# Charge compressibility and spin susceptibility

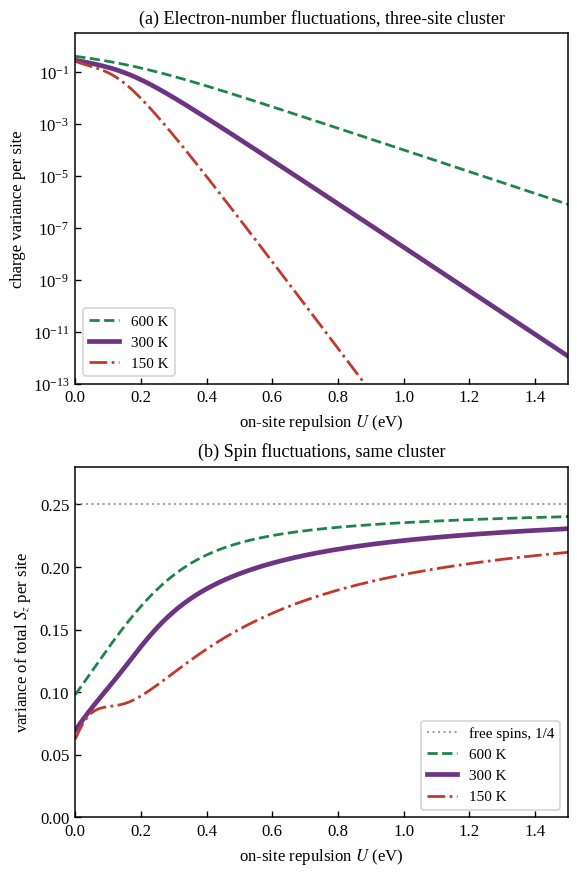

The charge compressibility $\partial n/\partial\mu$, where $n$ is the electron number per site and $\mu$ the chemical potential, is obtained from capacitance measurements. The spin susceptibility $\chi_s$ is obtained from magnetometry or from the intensity of electron spin resonance. In thermal equilibrium both are fluctuations divided by temperature. If the total electron number $N$ and the total spin component $S_z$ are conserved, then for $L$ sites

$$\frac{\partial n}{\partial\mu}=\frac{\mathrm{Var}\,N}{L\,kT},\qquad \chi_s=(g\mu_B)^2\,\frac{\mathrm{Var}\,S_z}{L\,kT},$$

with $g$ the electron g-factor and $\mu_B$ the Bohr magneton. Panels (a) and (b) show the two variances per site, and so the two responses up to known factors.

**Example.** The curves are exact thermal averages for a Hubbard model of three mutually neighbouring sites, holding three electrons on average. Each site stands for the dangling bond of one silicon adatom on the $\sqrt3\times\sqrt3$ surface of SiC(0001). The hopping is fixed at $t=38.9$ meV, and the on-site repulsion $U$ is varied; a rough value for the surface is 1.5 eV.

**Connection.** Since $N=N_\uparrow+N_\downarrow$ and $S_z=(N_\uparrow-N_\downarrow)/2$,

$$\mathrm{Var}\,N-4\,\mathrm{Var}\,S_z=4\,\mathrm{Cov}(N_\uparrow,N_\downarrow).$$

Neither measurement alone determines how the two spin populations are correlated; together they do. For independent electrons the covariance is zero. At the left edge of the figure, each curve in (b), multiplied by four, therefore gives the starting value of its partner in (a), at all three temperatures.

Repulsion breaks this equality. With equal variances for the two spin populations, their correlation coefficient is

$$\rho=\frac{\mathrm{Var}\,N-4\,\mathrm{Var}\,S_z}{\mathrm{Var}\,N+4\,\mathrm{Var}\,S_z}.$$

At $U=0.2$ eV, the solid curves for 300 K already give $\rho\approx-0.8$: an excess of up electrons is largely compensated by a deficit of down electrons. Farther right $\rho$ approaches $-1$. The total charge is then almost fixed, while its division between the spins still fluctuates.

The comparison also separates two kinds of insulator. In a band insulator of independent electrons, both variances are thermally activated and keep the ratio $\mathrm{Var}\,N/\mathrm{Var}\,S_z=4$. In a Mott insulator with unpaired, weakly coupled spins, the compressibility collapses and the spin susceptibility remains large.

**Energy scales.** The two responses approach their large-$U$ limits in different ways. In (a) the curves become nearly straight on the logarithmic scale, and halving the temperature doubles their slope. With the chemical potential near the middle of the charge gap $\Delta$, adding or removing an electron costs about $\Delta/2$, so that $\mathrm{Var}\,N\propto e^{-\Delta/2kT}$ apart from a slowly varying prefactor. At large $U$ the gap grows almost one for one with $U$.

In (b) the approach to the dotted line is slow. Virtual hops couple neighbouring spins antiferromagnetically with strength $J\approx4t^2/U$, which reduces the fluctuations of the total spin. For three mutually coupled spins at $kT\gg J$, the distance below the free-spin value is

$$\delta=\frac14-\frac{\mathrm{Var}\,S_z}{3}\approx\frac{J}{8kT}.$$

At the right edge, $\delta$ roughly doubles with each halving of the temperature. Reading it from the solid curve and inserting $kT=25.9$ meV gives $J\approx4$ meV, in agreement with $4t^2/U$. A magnetic measurement thus contains the small exchange energy, whereas the temperature dependence of the compressibility contains the much larger charge gap.

**Scope.** The fluctuation relations and the covariance identity hold for any cluster size, but the plotted values belong to three sites. On the full triangular lattice each adatom has six neighbours instead of two, and its spins are more strongly correlated: a twelve-site spin model with the exchange for $U=1.5$ eV gives a spin variance of 0.20 per site at 300 K, below the solid curve's end point.